# How large can the depletion potential of a wire section be?

A silicon wire has an irregular outline, traced from a micrograph. The trace encloses an area $A$ of 80 nm² and has a smoothed perimeter $P$ of 38 nm; both are given readings. The task is to find the largest potential drop between the boundary and any interior point that a fully depleted section of this area can have, whatever its shape.

## Model and conventions

- The wire is long and uniform along its axis, so the potential depends on the two coordinates of the cross-section.
- The section is simply connected and bounded by one piecewise smooth closed curve. This silicon boundary is an equipotential, and its potential is set to zero.
- The section is fully depleted and holds ionized donors of uniform density $N$. The charge is treated as continuous, with density $qN$, where $q>0$ is the elementary charge.
- The permittivity $\varepsilon_s$ is uniform.

With the abbreviation $\kappa=qN/\varepsilon_s$, the potential $\varphi$ obeys

$$\nabla^2\varphi=-\kappa\ \text{ inside},\qquad \varphi=0\ \text{ on the boundary}.$$

By the maximum principle $\varphi$ is positive inside. Its largest value is the peak drop $V_{\max}$, and its average over the area is the mean drop $\bar V$. For acceptors $\varphi$ changes sign and the magnitudes stay the same.

The numbers use an assumed doping $N$ of 10¹⁹ cm⁻³ and the static dielectric constant of silicon, 11.7 at 300 K (compiled value, Ioffe Institute). The model applies this bulk value to the whole section. Since the doping is assumed, the resulting voltages belong to the model wire.

## A wrong attempt

**The following argument is wrong. Its result must not be used as the answer.**

> **W1.** In a circular section of radius $R$, Gauss's law gives the radial field $\kappa r/2$. Integrating from the centre to the boundary gives $V_{\max}=\kappa R^2/4$.
>
> **W2.** Among all outlines, the circle gives the largest drop.
>
> **W3.** The circle to compare with has the same perimeter as the trace, so $R=P/(2\pi)$.
>
> **W4.** Hence the largest peak drop that a section of area $A$ can have is
>
> $$V_{\text{wrong}}=\frac{qNP^2}{16\pi^2\varepsilon_s},$$
>
> and a circular wire of area $A$ attains it.

For the traced wire, W4 gives 141 mV. The same argument applied to the mean drop gives half of this, 70.7 mV.

## The symptom

W4 says that a circular wire of area $A$ attains the stated value. Line W1 can test this directly. A circle of area $A$ has $R^2=A/\pi$, so its peak drop is

$$\frac{\kappa R^2}{4}=\frac{qNA}{4\pi\varepsilon_s},$$

which is 98.5 mV, not 141 mV. The attempt contradicts its own first line.

A charge count shows where the surplus comes from. The circle chosen in W3 has area $P^2/(4\pi)$, or 115 nm², whereas the wire has 80 nm². At equal doping, the comparison circle therefore carries more charge per unit length than the wire.

A second symptom appears when the shape changes at constant area. Take an ellipse with semi-axes $a\ge b$ and try

$$\varphi=C\left(1-\frac{x^2}{a^2}-\frac{y^2}{b^2}\right).$$

This vanishes on the boundary, and its Laplacian is $-2C(1/a^2+1/b^2)$. Setting this equal to $-\kappa$ gives

$$C=\frac{\kappa a^2b^2}{2(a^2+b^2)}.$$

The peak is at the centre and equals $C$. With $A=\pi ab$ and the aspect ratio $s=a/b$,

$$V_{\max}=\frac{\kappa A}{4\pi}\,\frac{2s}{1+s^2}.$$

The following values hold for the wire's area and doping:

| Section | Perimeter (nm) | Peak drop from Poisson's equation (mV) | Value from W4 (mV) |
|---|---:|---:|---:|
| Circle | 31.7 | 98.5 | 98.5 |
| Ellipse, $s=2$ | 34.6 | 78.8 | 117 |
| Ellipse, $s=4$ | 43.3 | 46.3 | 184 |

The actual drop falls as the ellipse is stretched, while the value from W4 rises. In the limit $s\to\infty$ at fixed $A$, the actual drop tends to zero. The perimeter is at least $4a=4\sqrt{As/\pi}$, so the value from W4 grows without bound. It cannot be the largest drop at a given area, because that quantity depends on the area and not on the perimeter of one particular outline.

The actual peak drop of an ellipse is compared with the value from W4 as the aspect ratio $s$ varies, with the area fixed at 80 nm², the doping at 10¹⁹ cm⁻³ and the dielectric constant at 11.7. The two curves start together at the circle, $s=1$, and separate as the ellipse is stretched: the actual drop falls below the circle's value, while the value from W4 rises above it.

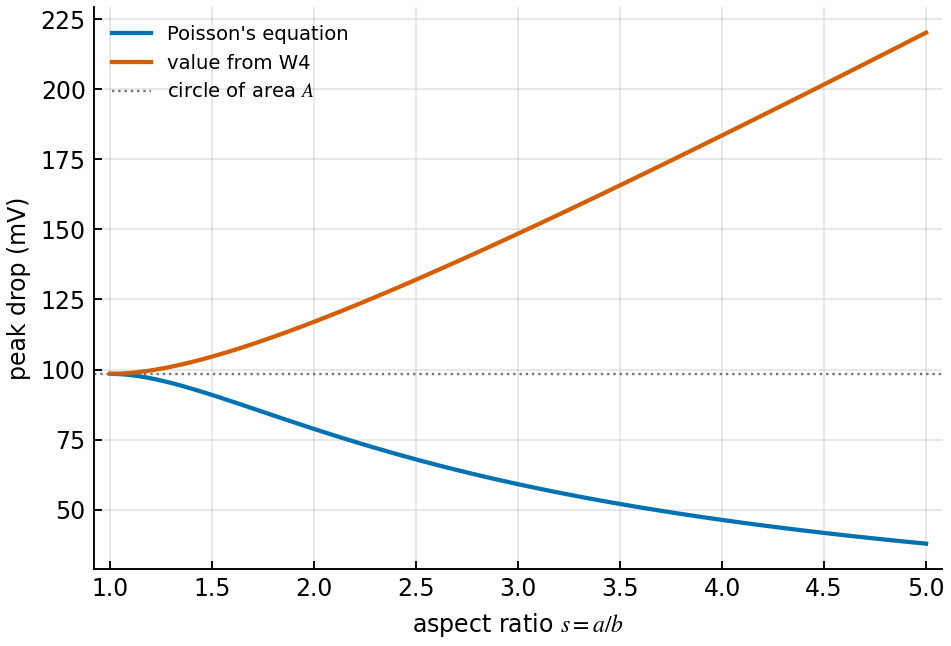

## The faulty line

The faulty line is **W3**. The question fixes the area, so all competing sections must have area $A$. W3 instead selects a competitor of perimeter $P$.

Line W2 left room for this slip because it did not say what is held fixed. Its complete form is: *among all sections of equal area, the circle gives the largest drop*. The corrected line W3 then reads

$$\pi R^2=A,\qquad R=\sqrt{A/\pi}.$$

For the traced wire this radius is 5.05 nm, whereas W3 used 6.05 nm. The complete form of W2 still needs a proof, which follows.

## The mended derivation

The idea is to follow the area that remains above a potential $t$ as $t$ rises from zero to the peak.

**Step 1: define the remaining area.** Let $A(t)$ be the area of the region where $\varphi>t$, and let $L(t)$ be the total length of its boundary. Then $A(0)=A$ and $A(V_{\max})=0$.

By Sard's theorem, the gradient of $\varphi$ is nonzero on the level curves for almost every $t$. The steps below use these levels. The points with zero gradient have no area, because $\varphi$ is real analytic and not constant inside. The changes of $A(t)$ at the regular levels therefore account for the whole area.

**Step 2: apply Gauss's law.** On a level curve the outward normal derivative of $\varphi$ is $-|\nabla\varphi|$. Integrating Poisson's equation over the region $\varphi>t$ gives

$$\oint|\nabla\varphi|\,ds=\kappa A(t).$$

**Step 3: find the rate at which area is lost.** Between the levels $t$ and $t+dt$ lies a strip of local width $dt/|\nabla\varphi|$. Therefore

$$-\frac{dA}{dt}=\oint\frac{ds}{|\nabla\varphi|}.$$

**Step 4: combine the two integrals.** Write the integrand 1 of the length as $|\nabla\varphi|^{1/2}\,|\nabla\varphi|^{-1/2}$. The Cauchy–Schwarz inequality gives

$$L(t)^2\le\oint|\nabla\varphi|\,ds\;\oint\frac{ds}{|\nabla\varphi|}=\kappa A(t)\left(-\frac{dA}{dt}\right).$$

**Step 5: use the isoperimetric inequality at each level.** A plane region of area $A(t)$ has a boundary length that satisfies $L(t)^2\ge4\pi A(t)$. This also holds for a region in several pieces, with $L$ as the total length. Inserting it in step 4 and dividing by $A(t)$ gives

$$-\frac{dA}{dt}\ge\frac{4\pi}{\kappa}.$$

The perimeter enters here as an intermediate quantity and drops out. The comparison is made at equal area for each level.

**Step 6: integrate up to the peak.** Integration from zero gives

$$A(t)\le A-\frac{4\pi t}{\kappa}.$$

Since $A(t)$ is not negative, $t$ can rise no further than $\kappa A/(4\pi)$. Hence

$$\boxed{V_{\max}\le\frac{qNA}{4\pi\varepsilon_s}}$$

**Step 7: obtain the mean.** The integral of $\varphi$ over the section equals the integral of $A(t)$ over $t$, because a point with potential $\varphi$ is counted for all $t$ from 0 to $\varphi$. With step 6,

$$\bar V=\frac1A\int_0^{V_{\max}}A(t)\,dt\le\frac1A\int_0^{\kappa A/(4\pi)}\left(A-\frac{4\pi t}{\kappa}\right)dt.$$

The last integral is the area of a triangle with height $A$ and base $\kappa A/(4\pi)$. Therefore

$$\boxed{\bar V\le\frac{qNA}{8\pi\varepsilon_s}}$$

**Step 8: identify the case of equality.** If the peak bound is attained, step 5 must be an equality for almost every $t$. Each of these regions $\varphi>t$ is then a disc, since equality in the isoperimetric inequality requires a disc. As $t$ falls to zero, the nested discs fill the section, so the section is itself a disc.

If the mean bound is attained, the upper limits of the two integrals in step 7 must agree. The peak bound is then attained too, and the section is again a disc. Conversely, the circular solution $\varphi=\kappa(R^2-r^2)/4$ has peak $\kappa R^2/4$ and mean $\kappa R^2/8$, which attain both bounds.

### The inequalities on one level curve

Take the ellipse with $a=2$ and $b=1$ in scaled units, with $\kappa=1$. Consider the level curve whose semi-axes are $7/10$ of those of the boundary. Steps 4 and 5 require

$$4\pi A(t)\le L(t)^2\le\kappa A(t)\left(-\frac{dA}{dt}\right).$$

The three quantities are, in order, 38.7, 46.0 and 48.4. Both inequalities are strict here.

### A test on a lobed outline

An outline with three lobes provides a test away from ellipses. Let $w=re^{i\theta}$ run over the unit disc, and map it to the section by

$$z=\ell\,(w+\alpha w^4),\qquad 0<\alpha<\tfrac14.$$

Here $\ell$ is a length, and the assumed shape parameter $\alpha$ is 0.2. The map is one-to-one because

$$|z_1-z_2|\ge\ell(1-4\alpha)|w_1-w_2|.$$

Integrating $|dz/dw|^2$ over the disc gives the area $A=\pi\ell^2(1+4\alpha^2)$. The potential is

$$\varphi=\frac{\kappa\ell^2}{4}\left[1-r^2+\alpha^2(1-r^8)+2\alpha r^3(1-r^2)\cos3\theta\right].$$

It vanishes at $r=1$. Its Laplacian with respect to $w$ is $-\kappa|dz/dw|^2$, which is Poisson's equation in the section.

The bracket at $r=0$ exceeds its value elsewhere by at least $r^2[1-2\alpha r(1-r^2)]$, which is positive for $0<r\le1$. The peak is therefore at the centre. Dividing the peak by its bound, and the mean by its bound, gives

$$\frac{V_{\max}}{\kappa A/(4\pi)}=\frac{1+\alpha^2}{1+4\alpha^2},\qquad
\frac{\bar V}{\kappa A/(8\pi)}=\left(\frac{1+2\alpha^2}{1+4\alpha^2}\right)^2.$$

Both ratios are below 1 for $\alpha>0$. At the wire's area and doping, the lobed section has a peak drop of 88.3 mV and a mean drop of 42.7 mV. Its perimeter is 34.4 nm, longer than that of the circle of equal area, yet both drops are smaller than the circle's.

## The size of the error for the traced wire

The ratio of the wrong answer to the correct bound is

$$\Lambda=\frac{V_{\text{wrong}}}{qNA/(4\pi\varepsilon_s)}=\frac{P^2}{4\pi A}.$$

Doping and permittivity cancel, so this ratio follows from the two readings of the trace. Here $\Lambda$ is 1.44.

| Quantity at area $A$ | Correct bound (mV) | Equal-perimeter value (mV) |
|---|---:|---:|
| Peak drop | 98.5 | 141 |
| Mean drop | 49.2 | 70.7 |

The wrong answer overstates the largest possible peak drop by 43.0 mV, or 43.6 percent. The mean is overstated by the same percentage.

The slip also shifts a doping limit. Suppose the peak drop may not exceed 100 mV, a given budget $V_b$. The correct bound guarantees this for every fully depleted section of area $A$ if

$$N\le\frac{4\pi\varepsilon_sV_b}{qA}.$$

This limit is 1.02 × 10¹⁹ cm⁻³. The equal-perimeter rule replaces it by 7.07 × 10¹⁸ cm⁻³, smaller by the factor $\Lambda$. Dopings between the two limits meet the budget for every section of this area, but the wrong rule rejects them.

## What the perimeter does tell

The isoperimetric inequality for the whole section gives $A\le P^2/(4\pi)$. Combined with the peak bound, it yields

$$V_{\max}\le\frac{qNA}{4\pi\varepsilon_s}\le\frac{qNP^2}{16\pi^2\varepsilon_s}.$$

The expression in W4 is thus a valid ceiling, and it answers a different question: how large the drop can be if the perimeter is known and the area is not. It is attained by the circle of perimeter $P$. When the area is known and the outline is not a circle, the middle expression is smaller.

The perimeter is also sensitive to how an image is traced. Let a circular outline of radius $R$ be followed along the edges of square pixels. An arc element $ds$ with tangent angle $\theta$ is replaced by horizontal and vertical steps of total length $(|\cos\theta|+|\sin\theta|)\,ds$. In the limit of small pixels the traced perimeter is

$$R\int_0^{2\pi}\left(|\cos\theta|+|\sin\theta|\right)d\theta=8R,$$

whereas the enclosed area tends to $\pi R^2$. The equal-perimeter value then exceeds the circle's actual drop by the factor

$$\frac{(8R)^2}{4\pi\cdot\pi R^2}=\frac{16}{\pi^2},$$

which is 1.62. Finer pixels do not remove this factor, while the bound computed from the area tends to the correct drop of the circle.